# Logarithmic-mean law for the subthreshold charge of an undoped film

In weak inversion, the electron charge of an undoped, fully depleted film is set by its two surface potentials. The electron density runs exponentially from one face to the other, and its average over the thickness is the logarithmic mean of the two surface densities. The derivation below starts from Poisson's equation and Boltzmann statistics, bounds the error made by leaving the mobile charge out of Poisson's equation, and shows where in the film the charge sits.

## Film, conventions and premises

The film occupies $0\le x\le t_{si}$. The front interface is at $x=0$ and the back interface at $x=t_{si}$. The symbol $q$ is the positive elementary charge, $k$ is Boltzmann's constant, $T$ is the temperature, and

$$v_t=\frac{kT}{q}$$

is the thermal voltage. The potential $\psi(x)$ is measured from the intrinsic level placed at the source Fermi level:

$$\psi(x)=\frac{E_F-E_i(x)}{q}.\tag{1}$$

Here $E_F$ is the source Fermi level and $E_i(x)$ the local intrinsic level. Thus $\psi=0$ where the two levels coincide, and a positive $\psi$ means more electrons than in intrinsic material. The surface values are $\psi_f=\psi(0)$ and $\psi_b=\psi(t_{si})$.

The charge $Q_n$ is the magnitude of the electron charge per unit gate area. The signed electron charge is $-Q_n$.

The premises are these.

1. **One dimension.** The potential varies across the film, and its curvature along the channel and along the width is left out.
2. **Uniform, undoped film.** The permittivity $\varepsilon$, the band gap and the effective densities of states do not depend on $x$. The film holds no ionised dopants and no trapped charge.
3. **Classical, nondegenerate electrons.** The local density follows from the local band edge by Boltzmann statistics, with $E_c-E_F\gg kT$. Size quantisation is left out.
4. **Equilibrium with the source.** The section considered has the source Fermi level throughout its thickness.
5. **Weak inversion.** Mobile charge is left out of Poisson's equation. A bound on the resulting error is derived below.

The two surface potentials are taken as known. Charge at the interfaces or in the insulators can change their values, but it does not enter the relation between these values and $Q_n$.

## Step 1: the potential is a straight line

The intrinsic level follows the electron's electrostatic energy. In a uniform film, $E_i=-q\varphi+\text{constant}$, where $\varphi$ is the electrostatic potential. By definition (1), $\psi$ and $\varphi$ then differ by a constant, so they have the same derivatives. Poisson's equation becomes

$$\varepsilon\frac{d^2\psi}{dx^2}=-\rho,$$

with $\rho$ the charge density. Premise 2 removes the fixed charge and premise 5 removes the mobile charge. What remains is

$$\frac{d^2\psi}{dx^2}=0.$$

Two integrations give a linear function, and the two surface values fix its constants:

$$\psi(x)=\psi_f\left(1-\frac{x}{t_{si}}\right)+\psi_b\,\frac{x}{t_{si}}.\tag{2}$$

The field is therefore uniform. Its component along $+x$ is $-d\psi/dx=(\psi_f-\psi_b)/t_{si}$.

## Step 2: the density is exponential in the potential

With $N_c$ the effective density of states of the conduction band, Boltzmann statistics give

$$n(x)=N_c\exp\left[-\frac{E_c(x)-E_F}{kT}\right].$$

The intrinsic density $n_i$ is the value of $n$ when the Fermi level lies at the intrinsic level:

$$n_i=N_c\exp\left[-\frac{E_c(x)-E_i(x)}{kT}\right].$$

The difference $E_c-E_i$ is the same at every depth by premise 2, so $n_i$ is a constant. Dividing the first expression by the second cancels both $N_c$ and $E_c$:

$$n(x)=n_i\exp\left[\frac{E_F-E_i(x)}{kT}\right]=n_i\,e^{\psi(x)/v_t}.\tag{3}$$

The surface densities are $n_f=n_ie^{\psi_f/v_t}$ and $n_b=n_ie^{\psi_b/v_t}$.

## Step 3: integrate over the thickness

The charge per unit area is

$$Q_n=q\int_0^{t_{si}}n(x)\,dx=qn_i\int_0^{t_{si}}e^{\psi(x)/v_t}\,dx.$$

Take $\psi_f\ne\psi_b$ first. The potential is then a strictly monotonic function of depth and can serve as the integration variable. Equation (2) gives

$$dx=-\frac{t_{si}}{\psi_f-\psi_b}\,d\psi.$$

The limits $x=0$ and $x=t_{si}$ become $\psi_f$ and $\psi_b$. The minus sign exchanges them:

$$Q_n=\frac{qn_it_{si}}{\psi_f-\psi_b}\int_{\psi_b}^{\psi_f}e^{\psi/v_t}\,d\psi.$$

The antiderivative of $e^{\psi/v_t}$ is $v_te^{\psi/v_t}$, so

$$\boxed{Q_n=qn_it_{si}v_t\,\frac{e^{\psi_f/v_t}-e^{\psi_b/v_t}}{\psi_f-\psi_b}}\tag{4}$$

Exchanging $\psi_f$ and $\psi_b$ reverses the sign of numerator and denominator together. The charge is positive for either sign of the drop, and it does not depend on which face is called the front.

## Step 4: recognise the logarithmic mean

Equation (3) at the two faces gives

$$\ln\frac{n_f}{n_b}=\frac{\psi_f-\psi_b}{v_t}.$$

Inserting this and the surface densities into (4) yields

$$Q_n=qt_{si}\,\frac{n_f-n_b}{\ln(n_f/n_b)}.\tag{5}$$

The fraction is the logarithmic mean of $n_f$ and $n_b$. It equals the thickness-averaged electron density.

## Step 5: equal potentials and the range of the mean

Define the mean potential and the normalised drop

$$\psi_m=\frac{\psi_f+\psi_b}{2},\qquad u=\frac{\psi_f-\psi_b}{v_t}.$$

Then $\psi_f/v_t=\psi_m/v_t+u/2$ and $\psi_b/v_t=\psi_m/v_t-u/2$. The numerator of (4) becomes

$$e^{\psi_f/v_t}-e^{\psi_b/v_t}=e^{\psi_m/v_t}\left(e^{u/2}-e^{-u/2}\right)=2e^{\psi_m/v_t}\sinh\frac u2.$$

Since the denominator is $uv_t$,

$$Q_n=qn_it_{si}\,e^{\psi_m/v_t}\,\frac{\sinh(u/2)}{u/2}.\tag{6}$$

As $u\to0$, the last factor tends to 1. With $\psi_f=\psi_b=\psi_s$, the result is

$$Q_n=qn_it_{si}\,e^{\psi_s/v_t}.\tag{7}$$

Direct integration gives the same value: at equal surface potentials, (2) makes $\psi$ constant, and (3) makes $n$ constant. The electrons then fill the whole volume uniformly, and $Q_n$ is proportional to the thickness at fixed $\psi_s$.

The expansion of the hyperbolic sine shows how the charge departs from this limit at fixed $\psi_m$:

$$\frac{\sinh(u/2)}{u/2}=1+\frac{u^2}{24}+\cdots$$

There is no linear term. To first order, the density gained near one face balances the density lost near the other.

The same factor places the average density between two simpler means. For $y\ne0$,

$$\frac{\sinh y}{y}=\int_0^1\cosh(yz)\,dz.$$

The integrand rises from 1 at $z=0$ to $\cosh y$ at $z=1$, so the integral lies strictly between these values. Setting $y=u/2$ and multiplying by $n_ie^{\psi_m/v_t}=\sqrt{n_fn_b}$ gives

$$\sqrt{n_fn_b}<\frac{Q_n}{qt_{si}}<\frac{n_f+n_b}{2}\qquad(\psi_f\ne\psi_b).$$

The upper bound uses $\sqrt{n_fn_b}\cosh(u/2)=(n_f+n_b)/2$. Using the mean potential throughout the film underestimates the charge, and averaging the two surface densities overestimates it.

## Step 6: bound the error of the weak-inversion premise

Now restore the mobile carriers, keep the surface potentials fixed, and take both of them positive. Let $\psi_*(x)$ be the potential with electrons and holes included. The hole density is $n_ie^{-\psi_*/v_t}$, and Poisson's equation reads

$$\frac{d^2\psi_*}{dx^2}=\frac{qn_i}{\varepsilon}\left(e^{\psi_*/v_t}-e^{-\psi_*/v_t}\right).\tag{8}$$

**The potential stays nonnegative.** If $\psi_*$ were negative somewhere, it would have a negative minimum inside the film, because both surface values are positive. At a minimum the second derivative cannot be negative, yet the right side of (8) is negative there. This contradiction proves $\psi_*\ge0$.

**The straight line is an upper bound.** With $\psi_*\ge0$, the right side of (8) is nonnegative. The function $\psi_*$ is therefore convex and lies on or below the chord joining its end values. That chord is the linear potential (2). Hence the difference $\delta=\psi-\psi_*$ is nonnegative, and the full electron charge $Q_*$ satisfies $Q_*\le Q_n$.

**The difference is bounded.** Write $f=d^2\psi_*/dx^2$. Then $d^2\delta/dx^2=-f$, with $\delta=0$ at both faces. The solution is

$$\delta(x)=\frac{t_{si}-x}{t_{si}}\int_0^x s f(s)\,ds+\frac{x}{t_{si}}\int_x^{t_{si}}(t_{si}-s)f(s)\,ds.$$

It vanishes at both ends, and two differentiations return $-f$. In the first integral $s\le x$, so the weight of $f(s)$ obeys $s(t_{si}-x)/t_{si}\le s(t_{si}-s)/t_{si}$. In the second $s\ge x$, so $x(t_{si}-s)/t_{si}\le s(t_{si}-s)/t_{si}$. The common upper bound has its maximum $t_{si}/4$ at $s=t_{si}/2$. Therefore

$$\delta(x)\le\frac{t_{si}}4\int_0^{t_{si}}f(s)\,ds\le\frac{t_{si}Q_*}{4\varepsilon}\le\frac{t_{si}Q_n}{4\varepsilon}.$$

The second inequality drops the hole term of (8), which reduces $f$. The last one uses $Q_*\le Q_n$.

**The charge is bounded.** The full density is $n_ie^{(\psi-\delta)/v_t}$. With the bound on $\delta$ in the exponent,

$$e^{-\eta}Q_n\le Q_*\le Q_n,\qquad \eta=\frac{t_{si}Q_n}{4\varepsilon v_t}.\tag{9}$$

The condition $\eta\ll1$ is thus sufficient for premise 5 at given positive surface potentials. It can be checked with the value of $Q_n$ that (4) supplies.

## Step 7: locate the charge

Take $\psi_f>\psi_b$, so that $u>0$. Equations (2) and (3) give

$$n(x)=n_f\,e^{-ux/t_{si}}=n_f\,e^{-x/\ell},\qquad \ell=\frac{t_{si}}u=\frac{v_t\,t_{si}}{\psi_f-\psi_b}.\tag{10}$$

The decay length $\ell$ is the distance over which the potential falls by one thermal voltage. At a fixed drop and thickness it is proportional to $T$. Cooling therefore draws the electrons towards the face with the higher potential, even though the potential profile is unchanged.

The share of the charge in the front half is

$$P=\frac{\int_0^{t_{si}/2}e^{-ux/t_{si}}dx}{\int_0^{t_{si}}e^{-ux/t_{si}}dx}=\frac{1-e^{-u/2}}{1-e^{-u}}=\frac1{1+e^{-u/2}}.\tag{11}$$

The last step uses $1-e^{-u}=(1-e^{-u/2})(1+e^{-u/2})$.

The mean depth, or centroid, follows from an integration by parts:

$$\bar x=\frac{\int_0^{t_{si}}x\,e^{-ux/t_{si}}dx}{\int_0^{t_{si}}e^{-ux/t_{si}}dx}=t_{si}\left(\frac1u-\frac1{e^u-1}\right).\tag{12}$$

For $u\to0$ these expressions give $P=1/2$ and $\bar x=t_{si}/2$, the values of a uniform density. For $u\to\infty$ they give $P\to1$ and $\bar x/t_{si}\to0$.

The centroid also tells how strongly each surface potential controls the charge. Differentiate $Q_n=qn_i\int e^{\psi/v_t}dx$ with respect to $\psi_f$ at fixed $\psi_b$. By (2), $\partial\psi/\partial\psi_f=1-x/t_{si}$, and so

$$\frac{\partial\ln Q_n}{\partial\psi_f}=\frac1{v_t}\left(1-\frac{\bar x}{t_{si}}\right),\qquad
\frac{\partial\ln Q_n}{\partial\psi_b}=\frac1{v_t}\,\frac{\bar x}{t_{si}}.\tag{13}$$

The two sensitivities add up to $1/v_t$. Raising both surface potentials together by $v_t\ln10$ multiplies the charge by ten, whatever the drop. Raising one of them alone has an effect weighted by the closeness of the centroid to that face.

## Numerical illustration: a thin film in the cold

Consider a model film with $t_{si}=$ 7 nm at $T=$ 100 K. The surface potentials are set to $\psi_f=$ 0.52 V and $\psi_b=$ 0.49 V. The intrinsic density is assumed to be 10⁻¹¹ cm⁻³, and the relative permittivity is assumed to be 12. The results belong to this model film.

**Surface densities.** The thermal voltage is 8.62 mV. The drop of 30 mV is less than a tenth of the front potential, but it amounts to $u=$ 3.48 thermal voltages. Equation (3) gives $n_f=$ 1.61 × 10¹⁵ cm⁻³ and $n_b=$ 4.95 × 10¹³ cm⁻³.

**Charge.** Equation (4) gives

$Q_n=$ 5.03 × 10⁻¹¹ C/cm², or $Q_n/q=$ 3.14 × 10⁸ electrons per cm².

Filling the film uniformly at the front density would overestimate this charge by a factor of 3.59. Using the mean potential throughout would underestimate it by a factor of 1.59.

**Weak-inversion check.** Equation (9) gives $\eta=$ 9.61 × 10⁻⁴. With mobile charge included at the same surface potentials, the electron charge lies between 0.99904 $Q_n$ and $Q_n$.

**Classical premise.** Premise 3 is a stipulation here. In a flat film with hard walls, the levels are $\pi^2\hbar^2j^2/(2m_zt_{si}^2)$ with $j=1,2,\dots$, so the two lowest are separated by $3\pi^2\hbar^2/(2m_zt_{si}^2)$. For an assumed confinement mass $m_z$ of 0.9 electron masses, this is 25.6 meV, which exceeds $kT=$ 8.62 meV. A classical integral over closely spaced levels is therefore not justified by these dimensions. The numbers illustrate the classical law, and they do not predict the charge of a quantised film.

**Localisation.** Equations (10) to (12) contain neither $n_i$ nor $\varepsilon$. They allow a direct comparison with a warmer film that has the same thickness and the same drop:

| Quantity | At 100 K | At 300 K |
|---|---|---|
| Normalised drop $u$ | 3.48 | 1.16 |
| Decay length $\ell$ (nm) | 2.01 | 6.03 |
| Front-half share $P$ | 0.851 | 0.641 |
| Centroid $\bar x$ (nm) | 1.79 | 2.84 |

In the cold film, the front surface potential carries a fraction 0.744 of the total sensitivity in (13), and the back surface potential carries 0.256. The same drop leaves the warmer film closer to uniform volume conduction, while in the cold film it gathers the classical charge near the front face.

The plot below shows the electron density across the film, divided by its thickness average, at 100 K and 300 K for the same thickness of 7 nm and the same drop of 30 mV. At the front face the density is 3.59 times the average in the cold film and 1.69 times the average in the warmer one. The warmer profile stays closer to the horizontal line of a uniform density.

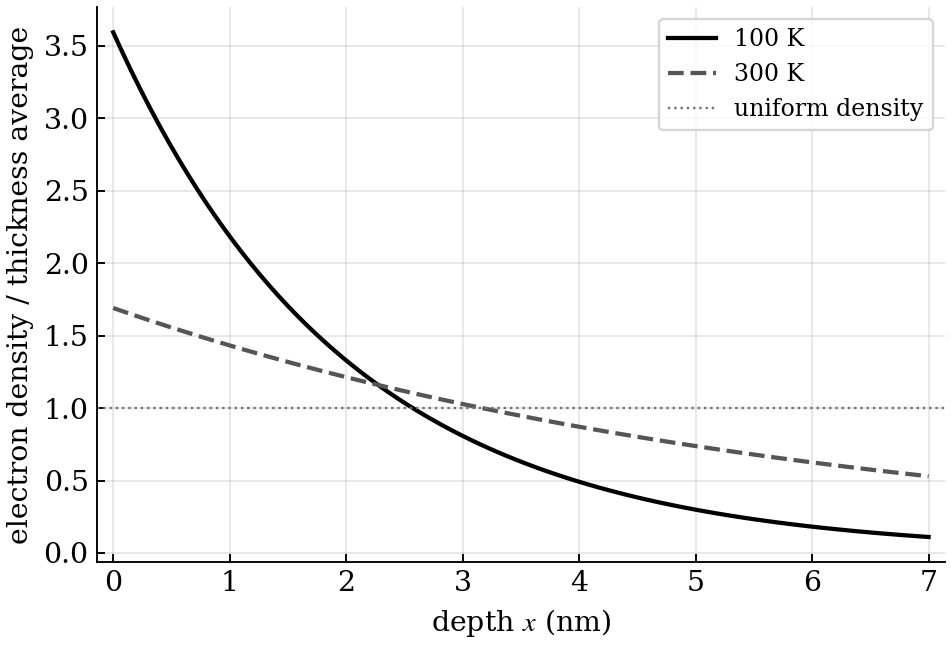

